Thermal noise of a clamped-free beam, mode by mode

1. Premises and conventions

P1 (beam). A straight uniform beam occupies 0 ≤ x ≤ L. It has Young's modulus E, mass per length μ, and second moment of area I for bending in one principal plane. Its deflection w(x,t) in that plane has a small slope, and its potential and kinetic energies have the Euler–Bernoulli form

U = (EI/2) ∫₀ᴸ (w″)² dx,  K = (μ/2) ∫₀ᴸ ẇ² dx.  (1)

These expressions define the model at all wavelengths. They contain no shear, rotary inertia, axial tension or tip mass.

P2 (supports). The end x = 0 is rigidly clamped, so that w = w′ = 0 there. The end x = L, the tip, is free.

P3 (bath). The beam is classical and is in its stationary state in a bath at temperature T. The bath exerts a friction force −μΓẇ per length, with constant Γ > 0, and a Gaussian random force f(x,t) per length with zero mean. The fluctuation-dissipation theorem for this local, memoryless friction fixes

⟨f(x,t) f(x′,t′)⟩ = 2μΓ k_BT δ(x − x′) δ(t − t′).  (2)

P4 (readout). The detector is linear, reads the deflection or the slope at one point, and neither pushes nor heats the beam.

Angle brackets denote the ensemble average and k_B is Boltzmann's constant. A dot is a time derivative. A prime on a function is a derivative with respect to its spatial argument, which is x for w and ξ = x/L for the mode shapes. Integrals over ξ run from 0 to 1 unless other limits are shown.

The quantities sought are the variance that each bending mode contributes to the tip deflection, the variance it contributes to a slope signal calibrated by end loading, and the sums of both over all modes.

2. Equation of motion and static stiffness

Vary U and integrate twice by parts. The terms at x = 0 vanish by P2, which leaves

δU = EI [w″ δw′ − w‴ δw] at x = L, plus EI ∫₀ᴸ w⁗ δw dx.

The integral shows that the elastic force per length is −EIw⁗. At a free tip δw and δw′ are arbitrary, so their coefficients must vanish. Newton's law with the forces of P3 is then the Langevin equation

μẅ + μΓẇ + EIw⁗ = f,  (3)

with w(0) = w′(0) = 0 and w″(L) = w‴(L) = 0.

To define the spring constant, apply a static force P at the tip and minimise U − Pw(L). The same variation gives w⁗ = 0, w″(L) = 0 and EIw‴(L) = −P. Hence EIw″ = P(L − x), and two integrations from the clamp give

w(x) = Px²(3L − x)/(6EI).  (4)

At the tip, w(L) = PL³/(3EI) and w′(L) = PL²/(2EI). The spring constant k = P/w(L) and the relation between deflection and slope under end loading are therefore

k = 3EI/L³,  w(L) = (2L/3) w′(L).  (5)

3. Normal modes

Without friction and noise, put w = φ(ξ) cos ωt in (3). This gives the eigenvalue problem

φ⁗ = Λφ,  φ(0) = φ′(0) = 0,  φ″(1) = φ‴(1) = 0,  (6)

with Λ = μω²L⁴/(EI). Let W(ξ) be any function with W(0) = W′(0) = 0 and square-integrable W″. Two integrations by parts produce the boundary term W′φ″ − Wφ‴, which vanishes at both ends, so

∫ W″φ″ dξ = Λ ∫ Wφ dξ.  (7)

Taking W = φ shows that Λ ≥ 0. The value Λ = 0 would require φ″ = 0 and hence, by the clamp, φ = 0. We may thus write Λ = α⁴ with α > 0. Taking for W a second eigenfunction, exchanging the two and subtracting shows that eigenfunctions with different eigenvalues are orthogonal. Problem (6) is regular and self-adjoint on a finite interval, so by the spectral theorem its eigenfunctions are complete among square-integrable functions.

The general solution that satisfies the clamp conditions is

φ = a(cosh αξ − cos αξ) + b(sinh αξ − sin αξ).

Abbreviate c = cos α, s = sin α, C = cosh α and S = sinh α. The two conditions at the tip become

a(C + c) + b(S + s) = 0,
a(S − s) + b(C + c) = 0.  (8)

A nonzero solution requires the determinant to vanish. Since C² − S² = 1 and c² + s² = 1, the determinant is (C + c)² − (S² − s²) = 2 + 2cC. The characteristic equation is

cos α cosh α = −1.  (9)

At a root, c = −1/C, and therefore s = εS/C with ε = ±1, the sign of sin α.

To count the roots, consider g(α) = cos α + 1/cosh α. It has opposite signs at the two ends of each interval (i − 1)π < α < iπ, for i = 1, 2, …, so each interval contains a root. At a root the derivative is −s − S/C² = −(S/C)(ε + 1/C), whose sign is −ε. Because ε is fixed within an interval, all crossings there have the same direction, and there can be no more than one. The root αᵢ is thus the single root in the i-th interval.

Since S + s > 0 for α > 0, the first line of (8) fixes b/a, and each root has one mode shape. With a = 1,

φᵢ = cosh αᵢξ − cos αᵢξ − σᵢ(sinh αᵢξ − sin αᵢξ),
σᵢ = (cosh αᵢ + cos αᵢ)/(sinh αᵢ + sin αᵢ).  (10)

4. Tip values and normalisation

Put ξ = 1 in (10) and in its derivative, and bring each over the common denominator S + s. With the index suppressed,

φ(1) = [(C − c)(S + s) − (C + c)(S − s)]/(S + s) = 2(Cs − cS)/(S + s),

φ′(1) = α[(S + s)² − (C² − c²)]/(S + s) = 2αsS/(S + s).

Now use c = −1/C and s = εS/C. They give Cs − cS = εS + S/C = ε(S + s), and sS = ε(C − 1/C) = ε(C + c). Therefore

φ(1) = 2ε,  φ′(1) = 2εασ,  σ = εsS/(S + s).  (11)

The norm follows without integrating products of hyperbolic and circular functions. The combination H = α⁴φ² − 2φ′φ‴ + (φ″)² is constant, because H′ = 2φ′(α⁴φ − φ⁗) = 0. Using this and (6),

d/dξ [ξH + 3φφ‴ − φ′φ″] = H + 3α⁴φ² + 2φ′φ‴ − (φ″)² = 4α⁴φ².  (12)

The square bracket vanishes at ξ = 0 and equals α⁴φ(1)² at ξ = 1. Integration of (12) gives ∫ φ² dξ = φ(1)²/4.

Scale each mode to unit tip deflection by setting uᵢ(ξ) = φᵢ(ξ)/φᵢ(1). Orthogonality, (7), (11) and the norm just found yield

uᵢ(1) = 1,  uᵢ′(1) = αᵢσᵢ,
∫ uᵢuⱼ dξ = δᵢⱼ/4,  ∫ uᵢ″uⱼ″ dξ = αᵢ⁴δᵢⱼ/4.  (13)

5. One Langevin equation for each mode

By completeness, expand the deflection as w(x,t) = Σᵢ zᵢ(t) uᵢ(x/L). Since uᵢ(1) = 1, the coordinate zᵢ is the contribution of mode i to the tip deflection z = w(L,t) = Σᵢ zᵢ.

Multiply (3) by uᵢ(x/L) and integrate over x. In the elastic term, integrate twice by parts and apply (7). With (13) the modes separate:

m z̈ᵢ + mΓżᵢ + kᵢzᵢ = Fᵢ(t),  Fᵢ = ∫₀ᴸ f(x,t) uᵢ(x/L) dx.  (14)

The modal mass, stiffness and angular frequency are

m = μL/4,
kᵢ = EIαᵢ⁴/(4L³) = kαᵢ⁴/12,
ωᵢ = √(kᵢ/m) = (αᵢ²/L²) √(EI/μ),  (15)

where (5) was used to eliminate EI/L³. In this normalisation every mode has the same mass, one quarter of the mass of the beam.

The correlation of the modal forces follows from (2). The spatial delta function leaves the integral L ∫ uᵢuⱼ dξ = Lδᵢⱼ/4, so

⟨Fᵢ(t) Fⱼ(t′)⟩ = 2mΓ k_BT δᵢⱼ δ(t − t′).  (16)

The forces are jointly Gaussian and uncorrelated between modes. Each mode is therefore an independent Brownian oscillator.

6. Stationary variance and spectrum

Let h(t) be the impulse response of mode i. It solves mḧ + mΓḣ + kᵢh = 0 for t > 0, with h(0) = 0 and ḣ(0) = 1/m, and it decays exponentially because Γ and kᵢ are positive. The stationary solution of (14) is

zᵢ(t) = ∫₀^∞ h(τ) Fᵢ(t − τ) dτ.

It has zero mean, and (16) gives ⟨zᵢ²⟩ = 2mΓ k_BT ∫₀^∞ h² dτ.

Two integrations determine the last integral. First multiply the equation for h by ḣ and integrate over all positive times. The initial energy mḣ(0)²/2 = 1/(2m) equals the dissipated energy mΓ ∫ ḣ² dτ, so ∫ ḣ² dτ = 1/(2m²Γ).

Next multiply the equation by h and integrate. The boundary terms vanish because h is zero at both limits, and what remains is kᵢ ∫ h² dτ = m ∫ ḣ² dτ. Hence ∫ h² dτ = 1/(2mΓkᵢ), and

⟨zᵢzⱼ⟩ = (k_BT/kᵢ) δᵢⱼ.  (17)

The friction has cancelled. By (1) and (13) the potential energy is U = Σᵢ kᵢzᵢ²/2, so (17) is the equipartition law: each mode holds a mean potential energy k_BT/2.

The friction does determine how the variance is distributed in frequency. Define one-sided spectral densities in the frequency ν = ω/(2π), so that a variance is the integral of its density over 0 ≤ ν < ∞. By the Wiener–Khinchin theorem, the force in (16) has the density 4mΓk_BT. Multiplication by the squared modulus of the response 1/[m(ωᵢ² − ω²) − imΓω], where the factor i in the denominator is the imaginary unit, gives

Gᵢ(ν) = (4Γk_BT/m) / [(ωᵢ² − ω²)² + Γ²ω²].  (18)

The area under Gᵢ is ⟨zᵢ²⟩, and its value at ω = ωᵢ is 4⟨zᵢ²⟩/Γ. Because the modes are independent, the spectrum of the tip deflection is Σᵢ Gᵢ.

7. Deflection noise and its sum over modes

Insert kᵢ from (15) in (17). The result is the Butt–Jaschke formula

⟨zᵢ²⟩ = pᵢ k_BT/k,  pᵢ = 12/αᵢ⁴.  (19)

To sum it, introduce the scaled curvatures eᵢ = 2uᵢ″/αᵢ², which are orthonormal by (13). They are also complete. Suppose that a square-integrable function y is orthogonal to all of them, and let W solve W″ = y with W(0) = W′(0) = 0. By (7), W is orthogonal to every uᵢ. Hence W = 0, and so y = 0. Parseval's theorem therefore holds for every square-integrable y:

∫ y² dξ = Σᵢ (4/αᵢ⁴) (∫ y uᵢ″ dξ)².  (20)

Choose a point ξ₀ with 0 < ξ₀ ≤ 1, and take y = ξ₀ − ξ for ξ < ξ₀ and y = 0 beyond it. Integration by parts with the clamp conditions gives ∫ y uᵢ″ dξ = uᵢ(ξ₀), while ∫ y² dξ = ξ₀³/3. Multiplying (20) by 3,

Σᵢ pᵢ uᵢ(ξ₀)² = ξ₀³.  (21)

The variances of independent modes add, so the left side is the variance of w(ξ₀L) in units of k_BT/k. Thus

⟨w(ξ₀L)²⟩ = ξ₀³ k_BT/k.  (22)

At the tip, ξ₀ = 1 and uᵢ = 1, which gives

Σᵢ 12/αᵢ⁴ = 1,  ⟨z²⟩ = k_BT/k.  (23)

Equivalently, Σᵢ 1/kᵢ = 1/k: the modal compliances add up to the static compliance. The static spring constant belongs to the total variance, and the stiffness kᵢ belongs to the area of the single resonance i.

The plot below shows the share pᵢuᵢ(ξ₀)²/ξ₀³ of each of the first four modes in the variance at the point ξ₀, together with their sum; by (21) the shares of all modes add up to 1, whatever the beam and its temperature. The fundamental carries 97.1 percent at the tip, and still more near ξ₀ = 0.78, where mode 2 has a node. Toward the clamp the higher modes take over, and close to it four modes no longer exhaust the sum.

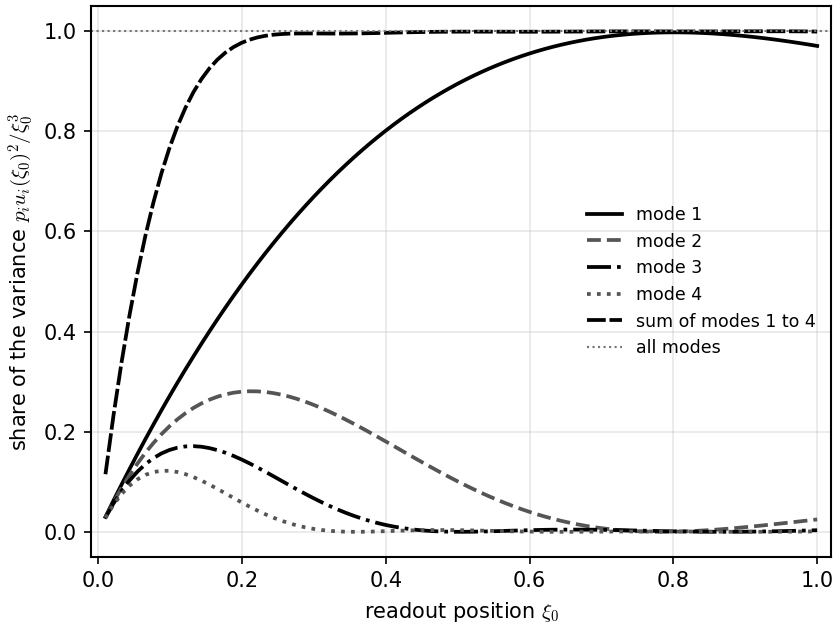

8. Slope detection calibrated by end loading

Let a detector respond to the tip slope, and let its output be converted to a length by means of a static end load. According to (5) it then reports the apparent deflection

ζ = (2L/3) w′(L,t).

This equals z for the shape (4). For mode i, however, (13) gives the tip slope zᵢαᵢσᵢ/L, so that mode contributes

ζᵢ = (2/3) αᵢσᵢ zᵢ.  (24)

Square this, average, and use (19). The result is

⟨ζᵢ²⟩ = qᵢ k_BT/k,  qᵢ = (4/9)αᵢ²σᵢ² · 12/αᵢ⁴ = 16σᵢ²/(3αᵢ²).  (25)

With the form of σ in (11), the same weight reads

qᵢ = [16/(3αᵢ²)] [sin αᵢ sinh αᵢ/(sin αᵢ + sinh αᵢ)]².

For the sum, take y = 1 in (20). Then ∫ uᵢ″ dξ = uᵢ′(1) = αᵢσᵢ, so Σᵢ 4σᵢ²/αᵢ² = 1. It follows that

Σᵢ qᵢ = 4/3,  ⟨ζ²⟩ = 4k_BT/(3k).  (26)

Undoing the calibration factor gives the variance of the slope itself, ⟨w′(L)²⟩ = k_BT L/(EI).

9. The modal weights

Solving (9) numerically and evaluating (10), (19) and (25) gives the following values, which hold for any beam that satisfies P1 to P4.

Mode i | αᵢ | σᵢ | pᵢ (deflection) | qᵢ (slope)
1 | 1.8751 | 0.7341 | 0.971 | 0.817
2 | 4.6941 | 1.018 | 0.0247 | 0.251
3 | 7.8548 | 0.9992 | 0.00315 | 0.0863
4 | 10.996 | 1.000 | 8.21 × 10⁻⁴ | 0.0441

By (23) and (26), all higher modes together contribute 6.2 × 10⁻⁴ to the sum of the pᵢ and 0.134 to the sum of the qᵢ.

The fundamental carries 97.1 percent of the deflection variance, but 61.3 percent of the slope variance. The difference comes from the factor 2αᵢσᵢ/3 in (24). It is 0.918 for mode 1, whose amplitude the slope detector understates, and 3.19 for mode 2, whose amplitude it overstates.

10. Numerical illustration: a nanowire in an interferometer

Represent a GaAs nanowire by a model cylinder of length L = 10 μm and diameter d = 100 nm at T = 300 K. Assume a Young's modulus E = 100 GPa, a density ρ = 5000 kg/m³ and a quality factor Q = ω₁/Γ = 1000 for the fundamental. The results below belong to this model and are not data for GaAs.

For a circular section, I = πd⁴/64 and μ = ρπd²/4, and every plane through the axis is a principal plane. Take the bending plane that contains the optical axis. Bending perpendicular to it is a separate term in the quadratic energy and does not move the wire along that axis.

Equations (5) and (15) give

k = 0.00147 N/m,  k₁ = 0.00152 N/m,  m = 9.82 × 10⁻¹⁷ kg,

and the first two resonances lie at ν₁ = 626 kHz and ν₂ = 3.92 MHz.

By (23), the root-mean-square (rms) tip deflection is √(k_BT/k) = 1.68 nm. By (19), mode 1 has the rms amplitude 1.65 nm and mode 2 has 0.264 nm. By (18), the spectral density of mode 1 at resonance is G₁(ν₁) = 2.78 × 10⁻²¹ m²/Hz. The rms tip slope is 2.9 × 10⁻⁴, and ħω₁/(k_BT) = 1.0 × 10⁻⁷, with ħ the reduced Planck constant. Both are much less than 1, in keeping with the small slope of P1 and the classical treatment of this mode in P3.

The interferometer uses light of wavelength λ = 1550 nm, reflected straight back from the point ξ₀ = 0.9. A deflection w changes the optical path by 2w, so the phase shift is θ = 4πw(ξ₀L)/λ. This is a deflection measurement, and by (21) the modal weights are pᵢuᵢ(ξ₀)². From (22), the rms deflection at that point is 1.43 nm, and the rms phase is 0.0116 rad.

From (10), u₁(ξ₀) = 0.862. The area of the first resonance in the spectrum of the deflection at that point is

V₁ = p₁u₁(ξ₀)² k_BT/k = 2.03 nm²,

which corresponds to an rms phase of 0.0116 rad. Solved for the spring constant, this relation reads

k = 12 u₁(ξ₀)² k_BT/(α₁⁴V₁).

The quotient k_BT/V₁ without the modal factors would overestimate k by the factor 1/[p₁u₁(ξ₀)²] = 1.39. With the light on the tip, that factor would be 1/p₁ = 1.03.

A slope detector on the same wire, calibrated by end loading, would report by (25) and (26) an rms deflection of 1.52 nm for mode 1 and 1.94 nm in total. The true tip values are 1.65 nm and 1.68 nm.